# Detachment of a (Cu,Ni)₆Sn₅ grain from newly formed Ni₃Sn₄: the assumption of fixed shape

## Problem

A (Cu,Ni)₆Sn₅ grain, the compound C, sits on a flat solid base B under liquid Sn-Ag-Cu solder L. The grain is modelled as a regular hexagonal prism that touches the base with one end facet. It acquired its shape on an earlier base. A newly formed Ni₃Sn₄ layer has since taken the place of that base, and the shape has not yet changed.

The interfacial free energies per unit area are $\gamma_{CL}$ for a compound end facet against liquid, $\gamma_s$ for a compound side facet against liquid, $\gamma_{BL}$ for base against liquid, and $\gamma_{CB}$ for compound against base. The detachment work per unit contact area is defined as

$$w=\gamma_{CL}+\gamma_{BL}-\gamma_{CB}.$$

A positive $w$ means that separation at fixed shape costs energy. A process is called spontaneous here if its final state has a lower free energy than its initial state.

Premises: temperature, phase volumes and compositions are constant; the interfacial energies are constant; edges carry no energy of their own; the base stays flat; separated faces do not interact; gravity is left out. The bulk free energies then cancel, and the interfacial terms alone decide.

| Quantity | Value | Status |
|---|---:|---|
| initial edge $a$ of the hexagon | 1000 nm | given |
| $\gamma_{CL}$ | 0.2 J/m² | assumed |
| $\gamma_s$ | 0.2 J/m² | assumed |
| $\gamma_{BL}$, Ni₃Sn₄ against liquid | 0.2 J/m² | assumed |
| $\gamma_{CB}$, grain against Ni₃Sn₄ | 0.39 J/m² | assumed |
| detachment work $w_1$ on the earlier base | 0.12 J/m² | assumed |

**(a)** Derive the criterion for detachment at fixed shape and identify the step that uses the fixed shape. (4 marks)

**(b)** Find the surface energy of a free prism of given volume as a function of its end area. (4 marks)

**(c)** Let the grain reshape as it detaches. Derive the new criterion and its first correction. (5 marks)

**(d)** Express the correction through $w_1$, for a grain that was in equilibrium on the earlier base. (4 marks)

**(e)** Evaluate the correction for the model grain. (4 marks)

**(f)** Decide whether the detached state is also favoured over a grain that reshapes while attached. (4 marks)

## Solution

### (a) Where the fixed shape enters

Let $A$ be the contact area, $S$ the total side area of the prism and $B_0$ the total area of the base. Before detachment, the base is covered over $A$ and wetted by liquid over $B_0-A$. The interfacial energy is

$$E_{\rm att}=\gamma_{CB}A+\gamma_{CL}A+\gamma_sS+\gamma_{BL}(B_0-A).$$

The second term belongs to the upper end facet. After detachment the prism may have another end area $A'$ and another side area $S'$. Both of its ends now face liquid, and so does the whole base:

$$E_{\rm det}=2\gamma_{CL}A'+\gamma_sS'+\gamma_{BL}B_0.$$

Introduce the surface energy of a prism wholly surrounded by liquid,

$$F=2\gamma_{CL}A+\gamma_sS,$$

and write $F'$ for its value after detachment. The attached energy becomes $E_{\rm att}=F-wA+\gamma_{BL}B_0$, so that

$$\Delta E=E_{\rm det}-E_{\rm att}=wA+(F'-F).$$

The assumption enters here. At fixed shape $A'=A$ and $S'=S$, hence $F'=F$, and the bracket vanishes. What remains is $\Delta E=wA$, which is negative if

$$\boxed{\gamma_{CB}>\gamma_{CL}+\gamma_{BL}.}$$

*Marks: 2 for both energies, 1 for the criterion, 1 for naming $F'=F$ as the step that needs the fixed shape.*

### (b) Surface energy of the free prism

A regular hexagon of edge $a$ has area $A=\tfrac{3\sqrt3}{2}a^2$ and perimeter $6a$. The perimeter is therefore $\kappa\sqrt A$ with $\kappa=\sqrt{8\sqrt3}$. At constant volume $V$ the height is $V/A$, and the side area is $S=\kappa V/\sqrt A$. This gives

$$F(A)=2\gamma_{CL}A+\frac{\kappa\gamma_sV}{\sqrt A}.$$

Setting the derivative to zero yields the end area $A_0$ of the free prism in equilibrium:

$$2\gamma_{CL}-\frac{\kappa\gamma_sV}{2A_0^{3/2}}=0,\qquad A_0^{3/2}=\frac{\kappa\gamma_sV}{4\gamma_{CL}}.$$

With the reduced area $u=A/A_0$, the side energy and the volume drop out of the function:

$$F=\gamma_{CL}A_0\,\varphi(u),\qquad \varphi(u)=2u+\frac{4}{\sqrt u}.$$

Since $\varphi''(u)=3u^{-5/2}>0$, the stationary point $u=1$ is the minimum, and $\varphi(1)=6$. A prism with $u>1$ is flatter than the free equilibrium prism, and one with $u<1$ is taller.

*Marks: 1 for the geometry, 2 for $A_0$, 1 for the reduced form and the proof of a minimum.*

### (c) Criterion with reshaping

The assumption is now dropped. The grain remains a hexagonal prism of volume $V$, but its end area may change. The lowest detached energy belongs to $A'=A_0$. With $\omega=w/\gamma_{CL}$, the result of (a) becomes

$$\Delta E_r=\gamma_{CL}A_0\left[\omega u+6-\varphi(u)\right].$$

The difference $6-\varphi(u)$ is zero at $u=1$ and negative for every other positive $u$. Reshaping thus lowers the energy of the detached state and widens the range of spontaneous detachment. The condition $\Delta E_r<0$ reads

$$\omega<\omega^*(u),\qquad \omega^*(u)=\frac{\varphi(u)-6}{u}=2+\frac{4}{u^{3/2}}-\frac6u.$$

For the first correction, set $u=1+\eta$ with small $|\eta|$. The expansion of $\varphi$ has no linear term, because $u=1$ is its minimum:

$$\varphi(1+\eta)=6+\tfrac32\eta^2-\tfrac54\eta^3+\dots$$

Division by $1+\eta$ gives

$$\omega^*=\tfrac32\eta^2-\tfrac{11}{4}\eta^3+\dots$$

To leading order, the corrected criterion is

$$\boxed{\gamma_{CB}>\gamma_{CL}+\gamma_{BL}-\tfrac32\gamma_{CL}\eta^2.}$$

The fixed-shape criterion returns when $\eta=0$, that is, when the attached grain already has the equilibrium shape of a free grain. A deviation of either sign lowers the threshold, and the lowering begins at second order.

*Marks: 2 for $\Delta E_r$, 1 for $\omega^*(u)$, 2 for the expansion and the sign of the correction.*

### (d) Shape inherited from the earlier base

On the earlier base the detachment work was $w_1$. Put $\omega_1=w_1/\gamma_{CL}$ with $0<\omega_1<2$. Apart from the constant energy of the bare base, the attached grain had the energy

$$\gamma_{CL}A_0\left[\varphi(u)-\omega_1u\right].$$

Its minimum over $u$ satisfies

$$2-\frac{2}{u^{3/2}}-\omega_1=0,\qquad u_1=\left(1-\frac{\omega_1}{2}\right)^{-2/3}.$$

Because $\omega_1>0$, the inherited shape has $u_1>1$: the attraction to the earlier base had flattened the grain. Its height follows from $V/A$ and the expression for $A_0$:

$$H_1=\frac{4\gamma_{CL}}{\kappa\gamma_s}\,\frac{\sqrt{A}}{u_1^{3/2}}=\sqrt3\,a\,\frac{\gamma_{CL}}{\gamma_s}\left(1-\frac{\omega_1}{2}\right).$$

Insertion of $u_1$ into the threshold of (c) gives a closed form,

$$\omega^*=6-2\omega_1-6\left(1-\frac{\omega_1}{2}\right)^{2/3}=\frac{\omega_1^2}{6}+\frac{\omega_1^3}{27}+\dots$$

The first term agrees with (c), since $\eta=\omega_1/3+\dots$ and $\tfrac32(\omega_1/3)^2=\omega_1^2/6$. In terms of the original energies, the threshold for $\gamma_{CB}$ moves down by

$$\boxed{\delta=\gamma_{CL}\,\omega^*\simeq\frac{w_1^2}{6\gamma_{CL}}.}$$

The correction depends on the earlier base through $w_1$, while the detachment work to be compared with it belongs to the new base.

*Marks: 2 for $u_1$, 1 for the closed form, 1 for the leading term.*

### (e) Size of the correction

The assumed energies give $\omega_1=$ 0.600 and $u_1=$ 1.27. The initial contact area is 2.60 × 10⁶ nm², and the initial height is 1210 nm. The free equilibrium prism of the same volume has an edge of 888 nm and a height of 1540 nm. Reshaping therefore makes the grain narrower and taller.

The shift of the threshold is as follows.

| Evaluation of the shift $\delta$ | Value in J/m² |
|---|---:|
| leading term $w_1^2/(6\gamma_{CL})$ | 0.0120 |
| closed form $\gamma_{CL}\omega^*$ | 0.0140 |

The leading term supplies 86.0 % of the closed result. The term $\tfrac32\gamma_{CL}\eta^2$ with the full $\eta=u_1-1$ would give 0.0216 J/m², which is too large, because the next term in $\eta$ is negative. The closed form is used below.

At fixed shape, the threshold for $\gamma_{CB}$ is 0.400 J/m². With reshaping it is 0.386 J/m². The correction amounts to 3.49 % of the fixed-shape threshold.

The contact with Ni₃Sn₄ has $\gamma_{CB}=$ 0.39 J/m², which lies between the two thresholds. Its detachment work is $w_2=$ 0.0100 J/m². The two energy changes for the whole grain are

- at fixed shape, $\Delta E=w_2A=$ 2.60 × 10⁻¹⁴ J;
- with reshaping, $\Delta E_r=(w_2-\delta)A=$ −1.03 × 10⁻¹⁴ J.

The correction reverses the sign. The fixed-shape criterion denies spontaneous detachment, whereas detachment combined with reshaping lowers the energy of this model grain. These values follow from the assumed interfacial energies and belong to the model.

The order of events matters for the path. If the grain first separates at fixed shape and then reshapes, the first step raises the energy by $w_2A$, and the second lowers it by $\delta A$. The negative total does not make the first step downhill.

*Marks: 2 for the shift, 1 for the two thresholds, 1 for both energy changes with their signs.*

### (f) Comparison with a grain that reshapes while attached

The energy released by reshaping in (e) is measured from an inherited shape that is not in equilibrium on Ni₃Sn₄. Part of it can be released without detachment. The fair comparison between the two final states therefore lets both of them reshape.

Put $\omega_2=w_2/\gamma_{CL}$ with $\omega_2<2$. The attached grain relaxes to $u_2=(1-\omega_2/2)^{-2/3}$, by the same minimisation as in (d). Its energy, apart from that of the bare base, is

$$\gamma_{CL}A_0\left[(2-\omega_2)u_2+\frac{4}{\sqrt{u_2}}\right]=6\gamma_{CL}A_0\left(1-\frac{\omega_2}{2}\right)^{1/3}.$$

The relaxed detached grain has the energy $6\gamma_{CL}A_0$. The difference, detached minus attached, is

$$D=6\gamma_{CL}A_0\left[1-\left(1-\frac{\omega_2}{2}\right)^{1/3}\right].$$

$D$ has the sign of $\omega_2$ and hence of $w_2$. Between fully relaxed states, the boundary is again

$$\boxed{\gamma_{CB}=\gamma_{CL}+\gamma_{BL}.}$$

For the model grain, $D=$ 2.07 × 10⁻¹⁴ J, which is positive. The four states can now be ordered by their energy relative to the initial state.

| State of the grain on or above Ni₃Sn₄ | Energy relative to the initial state, in J |
|---|---:|
| detached, inherited shape | 2.60 × 10⁻¹⁴ |
| attached, inherited shape | 0 |
| detached, relaxed shape | −1.03 × 10⁻¹⁴ |
| attached, relaxed shape | −3.09 × 10⁻¹⁴ |

The relaxed attached grain has the lowest energy of the four. In the window $0<w_2<\delta$, detachment with reshaping is thus downhill from the inherited shape, but its final state is not the lowest one available.

The detached grain is compared with the grain attached to Ni₃Sn₄ by plotting their energies against the reduced end area $u$, at the fixed volume of the model grain and with $\gamma_{CL}=$ 0.2 J/m² and $w_2=$ 0.0100 J/m². At the inherited shape, $u_1=$ 1.27, the detached curve lies above the initial energy, but its minimum at $u=1$ lies below it. The attached curve is the lower one throughout the plotted range, and its minimum is the lowest energy shown.

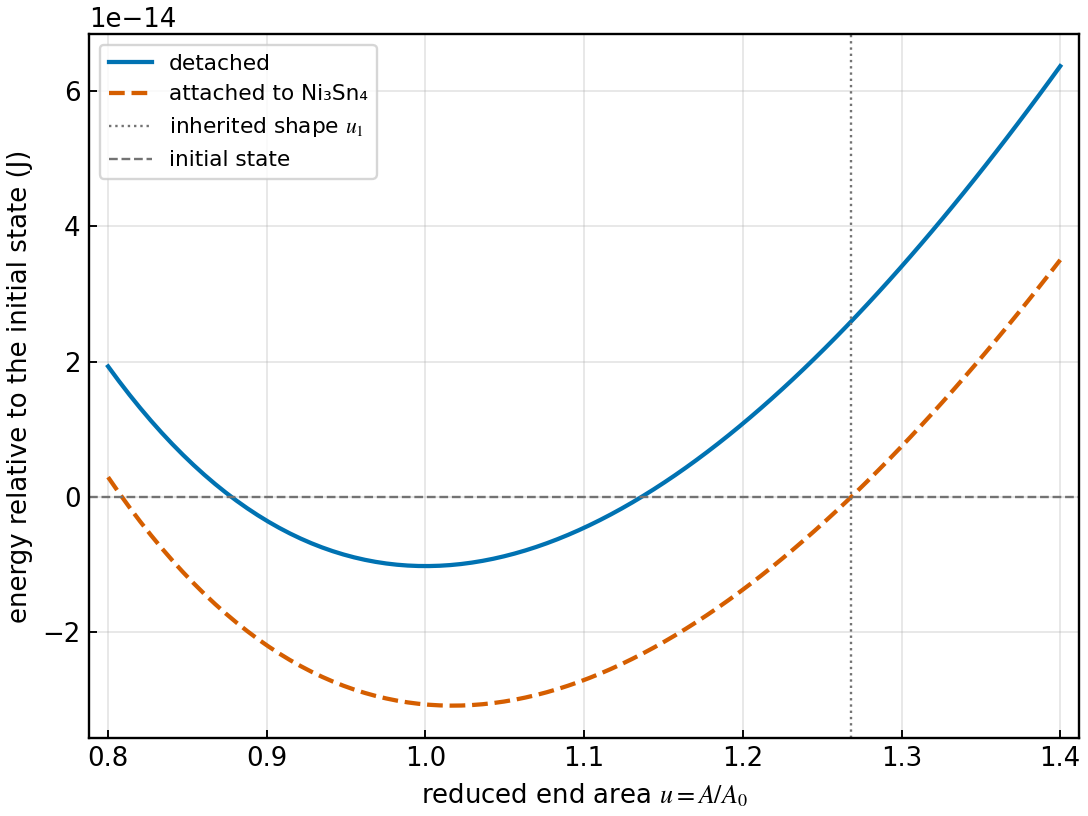

A check confirms that (c) and (f) are consistent. Suppose that the grain had already relaxed on Ni₃Sn₄, so that $\omega_1=\omega_2=\omega$ with $0<\omega<2$. With $q=1-\omega/2$, the closed form of (d) gives

$$\omega^*-\omega=6q-6q^{2/3}=6q^{2/3}\left(q^{1/3}-1\right)<0.$$

The condition $\omega<\omega^*$ then fails for every such $\omega$. The window exists because the grain carries a shape from another contact, and it closes once the attached grain has relaxed.

*Marks: 2 for $D$, 1 for its sign, 1 for the conclusion about the window.*

## Summary of the result

The fixed shape enters through the cancellation of the free-prism surface energy before and after detachment. Without it, the threshold for detachment from the inherited shape falls by $w_1^2/(6\gamma_{CL})$ to leading order. For the model grain the full shift is 0.0140 J/m², enough to reverse the sign of the energy change. The choice between relaxed attached and relaxed detached states still follows the sign of $\gamma_{CL}+\gamma_{BL}-\gamma_{CB}$.